Dear colleague,

The Chebyshev match for your GaN drain assumes that the inductors and capacitors you add dissipate nothing. I take the drain as 30 Ω in parallel with 1 pF, matched from dc to 6 GHz at order n = 4. The lossless design then withholds 1.24 percent of the available power at its worst frequencies. With an assumed quality factor Q = 30 at the cutoff in every added element, the first correction raises the worst figure to 17.5 percent. Here is where the assumption enters, how the correction follows, and what it does to the choice of order.

1. The lossless result

Conventions first. Time dependence is exp(+jωt), ω_c is the angular cutoff frequency, and x = ω/ω_c. The complex frequency p is also divided by ω_c, so p = jx for a steady sine wave. Impedances are divided by the drain resistance R, and g = ω_c R C. The order n counts the drain capacitor C, so n = 4 means three added reactances and a resistive termination.

Let S be the reflection coefficient seen by the drain resistance when it looks into its own capacitor and everything beyond. Let G be the power delivered to the termination divided by the power available from the drain. Without dissipation,

|S|² + G = 1.   (1)

The equal-ripple family is

|S|² = [sinh²(nb) + T_n²(x)] / [sinh²(na) + T_n²(x)],   a > b ≥ 0,   (2)

with T_n the Chebyshev polynomial. By (1), G is then a constant divided by a polynomial, which is the form of a low-pass ladder. In the band T_n² lies between 0 and 1, and |S|² grows with T_n². The largest reflection therefore occurs where T_n² = 1:

ρ = cosh(nb)/cosh(na).   (3)

The capacitor ties a to b. Write x = cos θ, so that T_n = cos nθ. The roots of the denominator in the left half-plane are

p_k = −sinh a sin θ_k + j cosh a cos θ_k,   θ_k = (2k − 1)π/(2n),   k = 1 … n.

The numerator has roots z_k of the same form with b in place of a. The sum of sin θ_k is 1/sin(π/2n). At high frequency the capacitor is a short circuit and S tends to −1, so S = −∏(p − z_k)/∏(p − p_k), and

S = −1 + (sinh a − sinh b)/[p sin(π/2n)] + …

The circuit itself has admittance gp plus terms that vanish at high frequency, which gives S = −1 + 2/(gp) + … Hence

sinh a − sinh b = 2 sin(π/2n)/g.   (4)

Moving a numerator root to the right half-plane would increase the coefficient of 1/p. For given g and b this would force a smaller a and a larger ρ, so the roots stay on the left.

Now minimise ρ at fixed g. With h(u) = tanh(nu)/cosh u, equations (3) and (4) give

d ln ρ/db = n cosh b [h(b) − h(a)].

The minimum therefore satisfies

tanh(na)/cosh a = tanh(nb)/cosh b.   (5)

There is one such point. The logarithmic slope of h is 2n/sinh(2nu) − tanh u, a falling term minus a rising one, so h has a single maximum. As b grows from zero, h(b) − h(a) starts negative. It stays negative while a is below that maximum. Once a has passed it, h(b) rises and h(a) falls until they meet, and the sign changes once.

"Least" here means least within family (2). For your drain,

g = 1.131,   a = 0.8273,   b = 0.2458,   ρ = 0.1112.

Expanding the admittance (1 − S)/(1 + S) as a continued fraction in p gives the ladder, counted from the drain:

series inductor: 0.911 nH
shunt capacitor: 1.38 pF
series inductor: 0.415 nH
termination: 24.0 Ω

2. Where losslessness enters

It enters at equation (1). That line turns a bound on reflection into a bound on delivered power. Once the added elements dissipate, a third term appears in the power balance, and the smallest reflection no longer fixes the largest worst-case delivery.

Take the simplest departure. Each added inductor L has a series resistance d ω_c L, and the added capacitor C₃ has a parallel conductance d ω_c C₃, with d = 1/Q. Here Q is the quality factor at the cutoff. The drain capacitor stays lossless, because R already represents all the dissipation in the drain model.

In every added element p is thereby replaced by p + d. The drain capacitor is the exception, and its admittance can be rearranged. In normalised units the drain resistance and capacitor together have admittance

1 + gp = (1 − gd) + g(p + d).   (6)

So the lossy circuit at frequency p has the same internal voltages per unit drive current as the lossless circuit at frequency p + d, provided the drain conductance there is 1 − gd instead of 1. No approximation has been made yet.

3. The first correction

Let W be the output voltage per unit drain current, and Z the total impedance at the drain node. A small extra conductance q at that node draws a current qZ per unit drive, so it changes W by −qZW and Z by −qZ². In our case q = −gd. To first order in d,

Δ ln W = d [W′/W + gZ],   ΔZ = d [Z′ + gZ²],

where the prime is a derivative with respect to p.

On the axis p = jx, the real part of W′/W is the derivative of the phase of W with respect to x. That is −t, where t is the group delay multiplied by ω_c. The lossless ladder has W equal to a constant over ∏(p − p_k), so with p_k = −σ_k + jx_k,

t(x) = Σ σ_k/[σ_k² + (x − x_k)²].   (7)

The drain-node impedance is Z = (1 + S)/2. The available power is set by the physical resistance R, which has not changed, so G changes only through |W|². Therefore

Δ ln G = −λ(x)/Q,   λ = 2t − g(1 + Re S).   (8)

The first term is the loss that would result if all four reactances dissipated at the same rate. The second removes the share of the drain capacitor.

The same substitution gives the change of the reflection seen by the drain resistance:

ΔS = (1/Q)[S′ + (g/2)(1 + S)²].   (9)

Its magnitude changes by ν/Q, with ν = Re{S* [S′ + (g/2)(1 + S)²]}/|S|.

You can check (8) by hand at dc. There the reactances vanish and only their loss resistances remain. Call the normalised added elements g₂, g₃, g₄ and the normalised termination r. The two series resistances sit in a loop of total resistance 1 + r, and the shunt conductance sits across 1 and r in parallel. This gives

λ(0) = 2(g₂ + g₄)/(1 + r) + 2g₃ r/(1 + r).

With g₂ = 1.145, g₃ = 1.556, g₄ = 0.5218 and r = 0.7999, the result is 3.235, the same as from (8).

4. Does the optimum move?

The parameters a and b were chosen for zero loss, so you may ask whether a new choice would recover part of the correction. Within family (2), with elements computed by the lossless rule, it does not do so at first order.

At zero loss all ripple peaks have the same height ρ²(b), where a follows from (4). At the optimum the derivative of this height is zero, and the simple sign change found above makes the minimum quadratic. Loss shifts the best b by an amount proportional to d. That shift alters ρ² by an amount proportional to d², and it alters the loss term by the same order. The argument applies equally to the peak reflection.

The first correction to the optimum is therefore the largest correction found at the old ripple peaks:

least worst missing fraction = ρ² + (1 − ρ²) λ_max/Q,   (10)
least worst drain reflection = ρ + ν_max/Q.   (11)

5. The size for your drain

For n = 4 the peaks lie at x = 0, 1/√2 and 1. The lossless design gives these coefficients:

x = 0:     t = 2.12   λ = 3.23   ν = −0.414
x = 1/√2:  t = 2.41   λ = 3.76   ν = −0.0822
x = 1:     t = 3.08   λ = 4.95   ν = 1.15

Delay and λ both grow from peak to peak, so the band edge sets the worst delivered power. The reflection behaves differently. Loss lowers it at the first two peaks and raises it at the band edge, so the edge sets the worst reflection as well.

At the assumed Q of 30, the first-order results at the band edge are as follows.

Missing power: 1.24 percent without loss, 17.5 percent with the correction.
Drain reflection: 0.111 without loss, 0.150 with the correction.

The added missing power is 13.2 times the whole lossless mismatch. Most of it is heat in the added elements: by power balance, dissipation takes 15.5 percent of the available power to first order, and the increase in reflected power takes 0.854 percent.

To see what the first-order step leaves out, I solved the same lossy ladder at the band edge without expanding in 1/Q. It gives a missing fraction of 16.1 percent and a drain reflection of 0.148. In decibels, the loss of delivered power at the edge is 0.0540 dB for the lossless design and 0.762 dB for the full lossy ladder.

Equation (10) also tells you what Q would make the correction as small as the mismatch it accompanies. Setting the two terms equal gives

Q = (1 − ρ²) λ_max/ρ² = 396.

These lossy figures belong to the model with the assumed Q. If you measure a common quality factor Q(x) for the three added elements, replace 1/Q in (8) and (9) by x/Q(x) at each frequency x > 0. This is allowed because the response at one frequency depends only on the element impedances at that frequency.

6. The consequence for the order

Lossless theory favours n = 4 over n = 2 for this drain. The order-2 design has one added inductor and a termination. Equations (4) and (5) give it ρ = 0.203, so its lossless missing fraction is 4.12 percent, against 1.24 percent for order 4.

Its ripple peaks are at x = 0 and x = 1, with λ = 0.597 and λ = 0.901. The band edge again sets the worst delivery. At the same assumed Q, equation (10) gives a missing fraction of 7.00 percent for order 2 and 17.5 percent for order 4. The full lossy ladders give 6.94 and 16.1 percent at the band edge. The ranking has reversed.

Equating (10) for the two orders gives the crossing point:

Q = 139.

To first order, if your added elements fall below this Q at 6 GHz, the single inductor delivers more power at its worst frequency than the three-element network. Above it, the extra two reactances earn their place. So measure the quality factor of the added elements before choosing between these two orders.

Q runs along the horizontal axis of the plot, and the curves give the worst missing power from (10) for the two orders, with the drain held at 30 Ω and 1 pF and the cutoff at 6 GHz. The order-4 curve starts well above the order-2 curve, falls more steeply and crosses it at Q = 139.

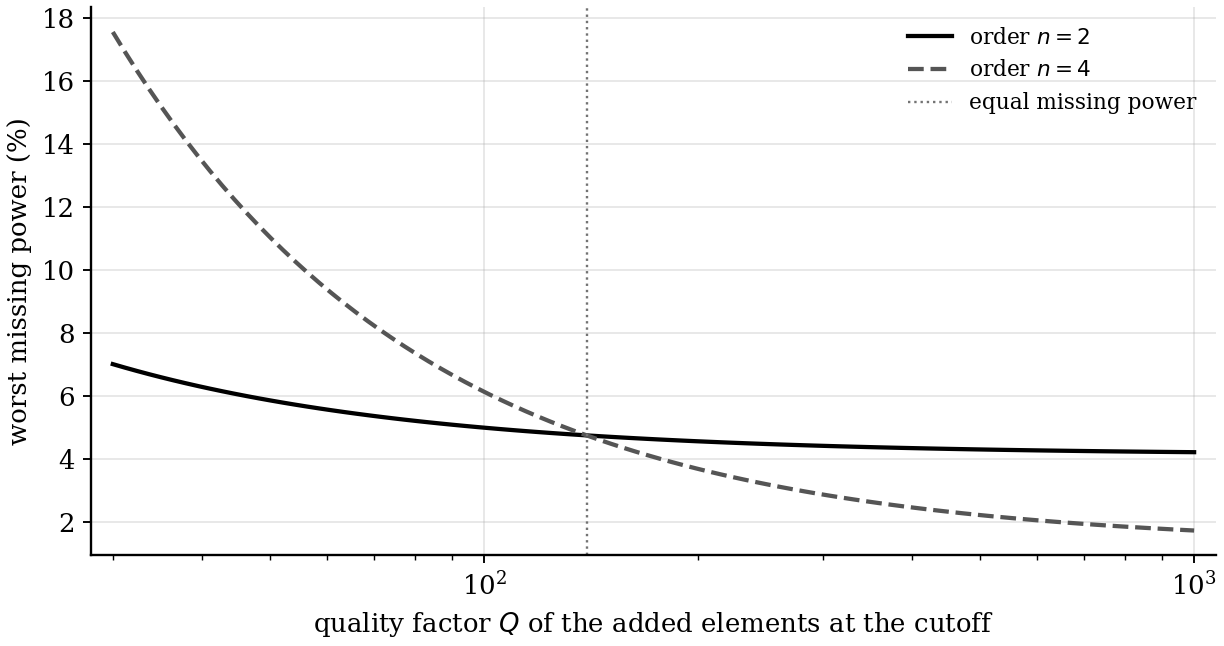

